Henry constant of a mobile adsorbed layer

Conventions and premises

An ideal gas of molecules of mass m at pressure p and temperature T is in equilibrium with a flat, rigid surface of area A. N is a number of molecules, k is the Boltzmann constant, h the Planck constant and ħ = h/2π. The areal density is n = N/A for the N molecules in the layer. The Henry constant is K_H = n/p in the limit of low pressure.

The potential energy of a molecule depends on the height of its centre of mass and on no other coordinate. It is zero far from the surface. Near the surface it is

U(z) = −E + ½mω²z²

where z is the displacement from the height of lowest energy, E > 0 is the well depth measured from the bottom of the well, and ω is the angular frequency of the normal mode. Motion in the plane is therefore free. Rotations and internal vibrations are the same in the gas and in the layer, and their partition function is called q_int. Molecules in the layer do not interact, except in Problem 7. All centre-of-mass motion is classical, except in Problem 6.

Problem 1. Chemical potential of the gas

Find the chemical potential μ_g of the gas as a function of p and T.

Solution. Let s be one component of the momentum. Its Boltzmann integral is

∫ exp(−s²/2mkT) ds = √(2πmkT), taken from −∞ to ∞.

Three such integrals, the volume V and a factor 1/h³ give the partition function of one molecule:

q_g = V q_int/Λ³, with Λ = h/√(2πmkT).

For N identical, independent molecules the partition function is Q_N = q_g^N/N!, and the free energy is F_N = −kT ln Q_N. The chemical potential is the free energy of adding one molecule:

μ_g = F_(N+1) − F_N = −kT ln[q_g/(N+1)].

For large N, N+1 may be replaced by N. With N/V = p/kT this becomes

μ_g = kT ln[pΛ³/(kT q_int)].

Problem 2. Partition function of one adsorbed molecule

Find the partition function q_a of one molecule in the harmonic well.

Solution. The two directions in the plane contribute A/Λ², by the same momentum integral as before. The normal direction contributes

(1/h) ∫ exp(−s²/2mkT) ds ∫ exp(−U(z)/kT) dz.

The second integral is a Gaussian multiplied by a constant:

∫ exp(−U(z)/kT) dz = exp(E/kT) √(2πkT/(mω²)).

The product of the two square roots is 2πkT/ω. The mass cancels, and division by h leaves kT/(ħω). Hence

q_a = (A q_int/Λ²) · (kT/ħω) · exp(E/kT).

The sign of the exponent follows from the convention for E: a deeper well has a lower energy and so a larger Boltzmann factor.

Problem 3. Equilibrium between gas and layer

Equate the chemical potentials and find n and K_H.

Solution. The argument of Problem 1 applies to the layer with q_a in place of q_g. For large N,

μ_a = kT ln(N/q_a) = kT ln[nΛ²ħω/(kT q_int)] − E.

Setting μ_a = μ_g removes q_int from both sides:

(nΛ²ħω/kT) exp(−E/kT) = pΛ³/kT.

Solved for n, this is

n = (p/kT) · Λ(kT/ħω) · exp(E/kT).

The middle factor is a length. Inserting Λ gives

ℓ = Λ(kT/ħω) = √(2πkT/(mω²)).

The Planck constant has cancelled, and the result is

n = (p/kT) √(2πkT/(mω²)) exp(E/kT)

K_H = (ℓ/kT) exp(E/kT).

If the internal partition function were q_int,a in the layer and q_int,g in the gas, the same steps would leave the ratio q_int,a/q_int,g as a further factor. The premise of unchanged internal modes sets this ratio to 1.

Problem 4. The same result from the density profile

Derive n without partition functions. Then find which part of the modelled layer lies where the harmonic potential is above the energy of a gas molecule at rest.

Solution. In classical equilibrium the number density of independent molecules follows the Boltzmann factor of the potential energy. Far away, where U = 0, it is p/kT. In the well it is

ρ(z) = (p/kT) exp(−U(z)/kT).

Integration over z gives n = (p/kT) ℓ exp(E/kT), in agreement with Problem 3.

This form has a direct reading. Define the length

L = ℓ exp(E/kT) = kT K_H.

Then n = (p/kT)L, so the layer holds as many molecules per area as a column of the gas of height L.

The formula contains m and ω through the force constant κ = mω² alone. Two isotopic forms of a molecule with equal κ and equal E therefore have the same classical Henry constant.

The harmonic potential reaches zero at z = ±z₀, where ½mω²z₀² = E. The profile is a Gaussian in z, and the fraction of it beyond these two points is

φ = erfc(√(E/kT)).

The formula for n counts this fraction as adsorbed. It depends on the ratio E/kT and not on ω.

Problem 5. Heat of adsorption

The isosteric heat is defined by q_st = kT² (∂ln p/∂T) at fixed n. Find it, explain the term beside E, and show how E follows from Henry constants at two temperatures.

Solution. At fixed n the result of Problem 3 gives

ln p = constant + ½ ln T − E/kT.

The term ½ ln T comes from the factor kT in front, reduced by the square root in ℓ. Differentiation gives

q_st = E + ½kT.

An energy balance confirms this. A gas molecule has the translational energy 3kT/2, and its enthalpy includes a further kT, so the sum is 5kT/2. An adsorbed molecule has kT from motion in the plane, ½kT from kinetic energy along the normal, ½kT from the harmonic potential, and −E from the well, so the sum is 2kT − E. The internal energies cancel. The difference is E + ½kT.

For two temperatures T₁ > T₂ with Henry constants K₁ and K₂, define the apparent energy

Q₁₂ = k ln(K₂/K₁)/(1/T₂ − 1/T₁).

Since K_H is proportional to T^(−1/2) exp(E/kT),

Q₁₂ = E + k ln(T₁/T₂)/[2(1/T₂ − 1/T₁)].

The second term is positive. A plot of ln K_H against 1/T thus has a slope that overstates the well depth, and subtraction of this term restores E.

Problem 6. Quantum levels of the normal mode

Replace the classical normal mode by the levels −E + ħω(v + ½), v = 0, 1, 2, … and find the change in n. What happens if the energy measured from the lowest level is put into the classical formula?

Solution. Let x = ħω/2kT. The sum over levels is a geometric series:

Σ exp[−(2v+1)x] = 1/(2 sinh x).

It replaces the classical factor kT/ħω = 1/(2x). With all else unchanged,

n_q = n · x/sinh x.

For x > 0, sinh x is larger than x, so the quantum density is below the classical one. For small x,

x/sinh x = 1 − x²/6 + …

The first correction is of second order in x.

The energy needed to remove a molecule from the lowest level to rest in the gas is E₀ = E − ħω/2. Putting E₀ in the place of E in the classical formula multiplies n by exp(−x). Relative to the quantum density n_q the outcome is

exp(−x) sinh x/x = [1 − exp(−2x)]/(2x) = 1 − x + …

This error is of first order in x. The classical formula therefore needs the depth from the bottom of the well. If E₀ is the known quantity, ħω/2 has to be added first.

The classical density divided by n_q is plotted against x, once with E and once with E₀ in the classical formula; the ratio depends on no other parameter. With E the curve starts out flat at 1 and rises slowly, whereas with E₀ it falls from the start and lies farther from 1 over the whole range shown.

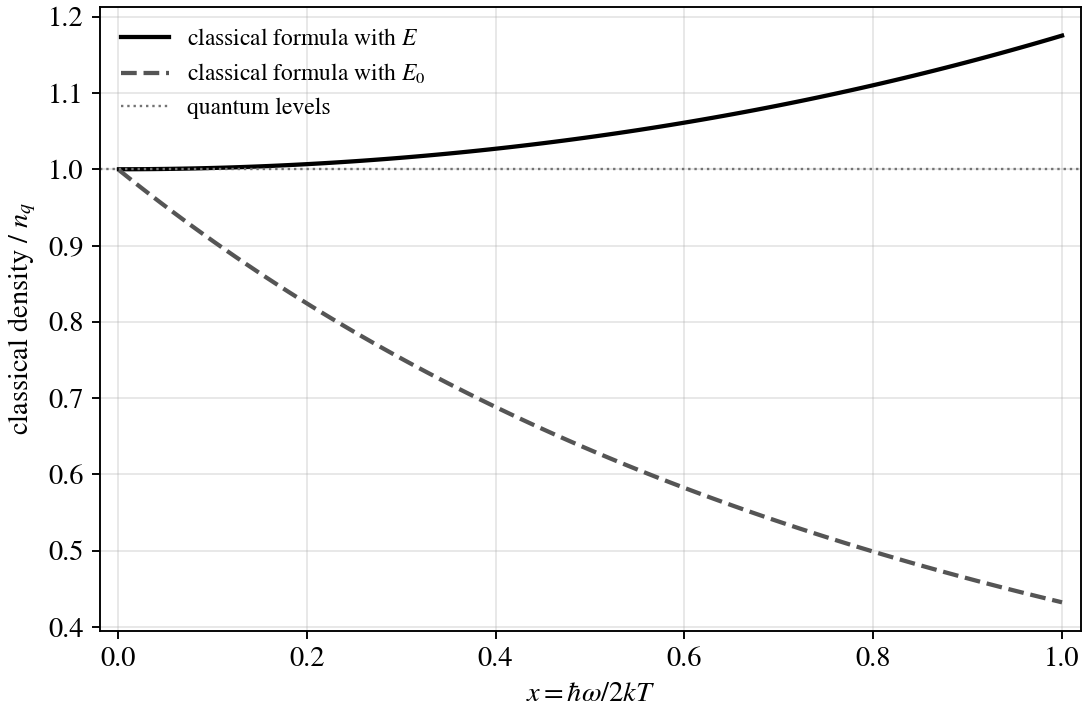

Problem 7. A bound on the effect of repulsion

Let the adsorbed molecules repel as hard discs: the distance between two centres, measured in the plane, cannot be less than d. How far can n fall below K_H p?

Solution. Take N discs in a permitted arrangement and try to place one more centre at a random point of A. Each disc forbids a circle of area πd² around its centre. Overlaps between these circles can reduce the forbidden area but not increase it. The free fraction f of the surface, averaged over the arrangements, therefore obeys

1 − πd²n ≤ f ≤ 1.

Adding a molecule now changes the partition function by the factor

Q_(N+1)/Q_N = q_a f/(N+1).

Compared with Problem 3, q_a is replaced by q_a f. Equal chemical potentials then give

n = K_H p f.

Insert the lower limit of f and collect the terms in n:

n ≥ K_H p (1 − πd²n), so n(1 + πd²K_H p) ≥ K_H p.

The density is thus enclosed by

K_H p/(1 + πd²K_H p) ≤ n ≤ K_H p.

With b = πd²K_H p, the fractional reduction below K_H p is at most b/(1 + b). It vanishes as p goes to zero, which confirms that K_H is the low-pressure limit for this repulsion too.

Problem 8. CF₄ on hexagonal boron nitride

CF₄ gas at 10 Pa is in contact with a flat sheet of hexagonal boron nitride. The molecular mass is 88.0 amu. Model the sheet as a rigid plane without lateral variation of the potential. Use an assumed well depth E = 200 meV, an assumed quantum ħω = 5 meV for the normal mode and an assumed disc diameter d = 0.5 nm. Find the density of the layer at 300 K and 250 K, and apply the tests of Problems 4 to 7. The results belong to this model, since E, ω and d are assumed.

Solution.

Step 1: the width factor. The angular frequency is ω = 7.60 × 10¹² s⁻¹, and the force constant is mω² = 8.43 N/m. At 300 K, kT = 25.9 meV and

ℓ = √(2πkT/(mω²)) = 0.0556 nm.

Step 2: the Boltzmann factor. At the same temperature E/kT = 7.74 and exp(E/kT) = 2290. The equivalent gas column has the height L = 127 nm.

Step 3: the density. The gas density is p/kT = 2.41 × 10¹⁵ cm⁻³. Multiplication by L gives

n = 3.07 × 10¹⁰ cm⁻² at 300 K.

The same steps at the second temperature complete the table.

Quantity | 300 K | 250 K
ℓ in nm | 0.0556 | 0.0507
L in nm | 127 | 546
K_H in m⁻² Pa⁻¹ | 3.07 × 10¹³ | 1.58 × 10¹⁴
n in cm⁻² | 3.07 × 10¹⁰ | 1.58 × 10¹¹

Cooling shortens ℓ but raises n, because the gain in the Boltzmann factor outweighs the loss in width.

Step 4: the harmonic well. The fraction of the modelled layer beyond ±z₀ is φ = 8.37 × 10⁻⁵ at 300 K and 1.64 × 10⁻⁵ at 250 K.

Step 5: the heat. At 300 K the isosteric heat is E + ½kT = 213 meV. The two Henry constants give the apparent energy Q₁₂ = 212 meV. Subtracting the term from Problem 5, 11.8 meV, returns the assumed well depth.

Step 6: quantum levels. At 300 K, x = 0.0967 and x/sinh x = 0.99844. The density with quantum levels is n_q = 3.067 × 10¹⁰ cm⁻², against the classical 3.072 × 10¹⁰ cm⁻². Putting E₀ = E − ħω/2 into the classical formula would instead give 0.909 times n_q.

Step 7: repulsion. For hard discs of the assumed diameter, the largest possible fractional reduction is b/(1 + b) = 2.41 × 10⁻⁴ at 300 K and 0.00124 at 250 K. Both lie below one percent, so at this pressure the modelled layer is dilute to that accuracy.

Step 8: sensitivity to the assumed parameters. At fixed ω, a well deeper by an assumed 10 meV multiplies n by exp(δE/kT) = 1.47 at 300 K, where δE is the added depth. At fixed E, n is proportional to 1/ω, so doubling ω halves n.

For the stated parameters the classical areal density of the mobile CF₄ layer is 3.07 × 10¹⁰ cm⁻² at 300 K and 1.58 × 10¹¹ cm⁻² at 250 K, both at 10 Pa.